Lecturer: An inverter drives a two-input NAND gate, which drives a second inverter. The first inverter's input capacitance is fixed at C₁ = 10 fF, and the final load is L = 400 fF. An electrostatic-discharge-protected test tap puts a fixed W = 100 fF on the NAND output. The input capacitances C₂ of the NAND and C₃ of the last inverter are free. How do the best sizes and the least delay respond if

(a) the tap capacitance doubles,
(b) the final load doubles,
(c) the tap moves to the first inverter's output?

Each change starts from the original path, and C₂ and C₃ are then chosen afresh.

Student: I'd give all three stages equal effort, as on any path.

Lecturer: Let's see what the delay says. Stage i has delay τ(gᵢ × load/Cᵢ + pᵢ). Here τ is the delay per unit of effort, gᵢ the logical effort, and pᵢ a parasitic term that doesn't depend on size. The load is Cᵢ₊₁ + Wᵢ, the next gate plus any fixed capacitance. Which terms contain Cᵢ?

Student: Two of them. Stage i−1 drives it, and stage i is built from it.

Lecturer: Set the derivative with respect to Cᵢ to zero and multiply by Cᵢ:

gᵢ₋₁Cᵢ/Cᵢ₋₁ = gᵢ(Cᵢ₊₁ + Wᵢ)/Cᵢ

The left side is the part of stage i−1's effort due to the next gate alone. The right side is the full effort of that next gate. In the logarithms of the sizes, the delay is a constant plus a sum of exponentials of linear expressions. It is therefore convex, and the stationary point is the minimum.

Student: But a sum is least when its terms are equal.

Lecturer: That holds for a fixed product. Here the product of the three efforts is g₁g₂g₃(L/C₁)(1 + W/C₃), which changes with C₃. For our path the two conditions give

C₂² = (g₂/g₁)C₁(C₃ + W)
C₃² = (g₃/g₂)L C₂

I assume g₁ = g₃ = 1 for the inverters and g₂ = 4/3 for the NAND. The solution is C₂ = 55.2 fF and C₃ = 129 fF, with stage efforts 5.52, 5.52 and 3.11. Their sum is D = 14.2. I'll quote delays as this sum, in units of τ, since the parasitic terms cancel in every comparison.

Student: And my equal efforts?

Lecturer: A common effort e must satisfy e³ = g₁g₂(g₃L + We)/C₁. That gives e = 4.92 and a sum of 14.8, which is longer.

Student: Fine. Now (a). The tap contributes g₂W/C₂ to the delay, so doubling it adds that amount again: 2.41.

Lecturer: That is the increase with the old sizes. They are still allowed, so the new optimum can't be worse, and your number is an upper bound. Which way do the sizes move?

Student: The NAND has more to drive, so C₂ grows. By a factor of two?

Lecturer: Let C₂ grow by a factor a. The second condition makes C₃ grow by √a. With s = C₃/(C₃ + W) taken from the original design, the first condition becomes

a² = s√a + 2(1 − s)

So a² is a weighted average of √a and 2. If a were 1 or less, neither number would be below a² and 2 would be above it, so the average would be too large. If a were √2 or more, neither would be above a² and √a would be below it, so the average would be too small. Hence 1 < a < √2, and C₃ grows by less than 2^(1/4).

Student: Does that limit the delay from below?

Lecturer: Yes. Put the new sizes into the old circuit. They can't beat the old optimum, so the increase is at least g₂W/C₂ with the new C₂. That is more than your number divided by √2. The prediction is an increase between 1.71 and 2.41.

Calculation for (a): C₂ = 67.6 fF, a factor of 1.22. C₃ = 142 fF, a factor of 1.11. The delay rises by 2.17 to 16.3.

Student: For (b), I'd enlarge the last inverter and leave the NAND alone. The load isn't on its output.

Lecturer: The last inverter's input is. If C₂ grows by a, C₃ now grows by b = √(2a), and the first condition reads

a² = sb + (1 − s)

This time a² is an average of √(2a) and 1. The same argument gives 1 < a < 2^(1/3), and therefore √2 < b < 2^(2/3). Both gates grow, the last one by the larger factor.

Student: And the delay? With old sizes the extra load costs g₃L/C₃, or 3.11.

Lecturer: Again an upper bound. The new C₃ is less than 2^(2/3) times the old one, so the lower bound is your number divided by 2^(2/3), which is 1.96.

Calculation for (b): C₂ = 62.6 fF, a factor of 1.13. C₃ = 194 fF, a factor of 1.51. The delay rises by 2.49 to 16.6.

Student: In (c) the tap loads the small first inverter. Surely the NAND must grow to make up for it.

Lecturer: Does the NAND drive the tap now?

Student: No. But the path is slower, so something should get stronger.

Lecturer: The tap's cost is now g₁W/C₁, and C₁ is fixed. No choice of C₂ or C₃ changes that term. A larger NAND would add load to the same first inverter. In the condition for C₂, W has disappeared from the right side, so

a² = s√a, which gives a = s^(2/3)

With s = 0.563, C₂ shrinks to 0.682 of its old value and C₃ to s^(1/3) = 0.826 of its own.

Student: Smaller gates on a slower path. How much slower?

Lecturer: Compare the two tap positions at the same sizes. The difference is W(g₁/C₁ − g₂/C₂). The old C₂ gives the upper bound, 7.59. The new C₂, which we already know from s, gives the lower bound, 6.46. Both are positive, so the delay must rise.

Calculation for (c): without W in the sizing conditions, g₁C₂/C₁, g₂C₃/C₂ and g₃L/C₃ share the value f = (g₁g₂g₃L/C₁)^(1/3) = 3.76. So C₂ = 37.6 fF and C₃ = 106 fF. The delay is 3f + g₁W/C₁ = 21.3, a rise of 7.14.

Student: Then my equal efforts have come back.

Lecturer: For the last two stages, yes. The first stage has total effort f + g₁W/C₁ = 13.8. Its part due to the NAND alone is f, which equals the NAND's full effort, as the condition requires.

The minimum lies to the right of the original one in (a) and (b), but to the left in (c), and in all three it is higher. The curves give the delay sum D against C₂, with C₃ at its best value for each C₂. C₁ stays at 10 fF, and W = 100 fF and L = 400 fF except where one of them is doubled.

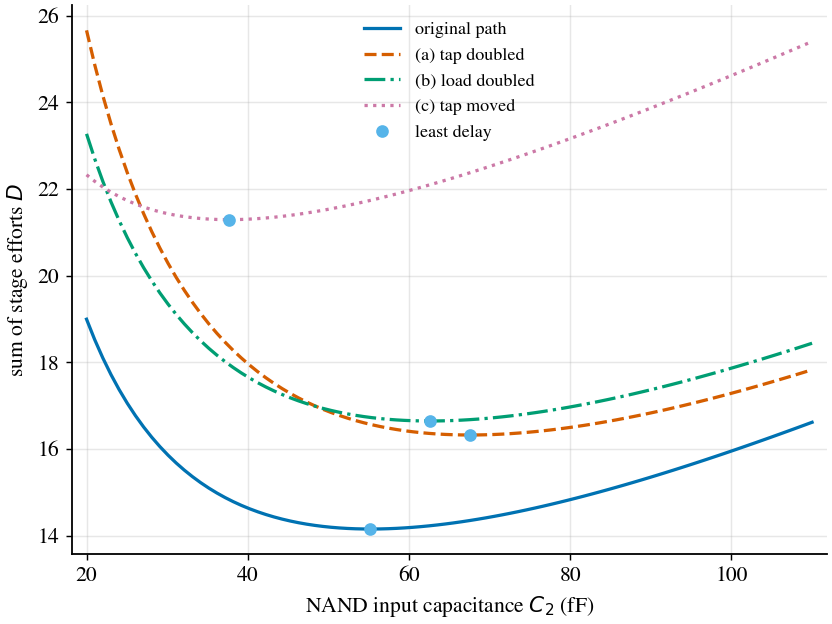

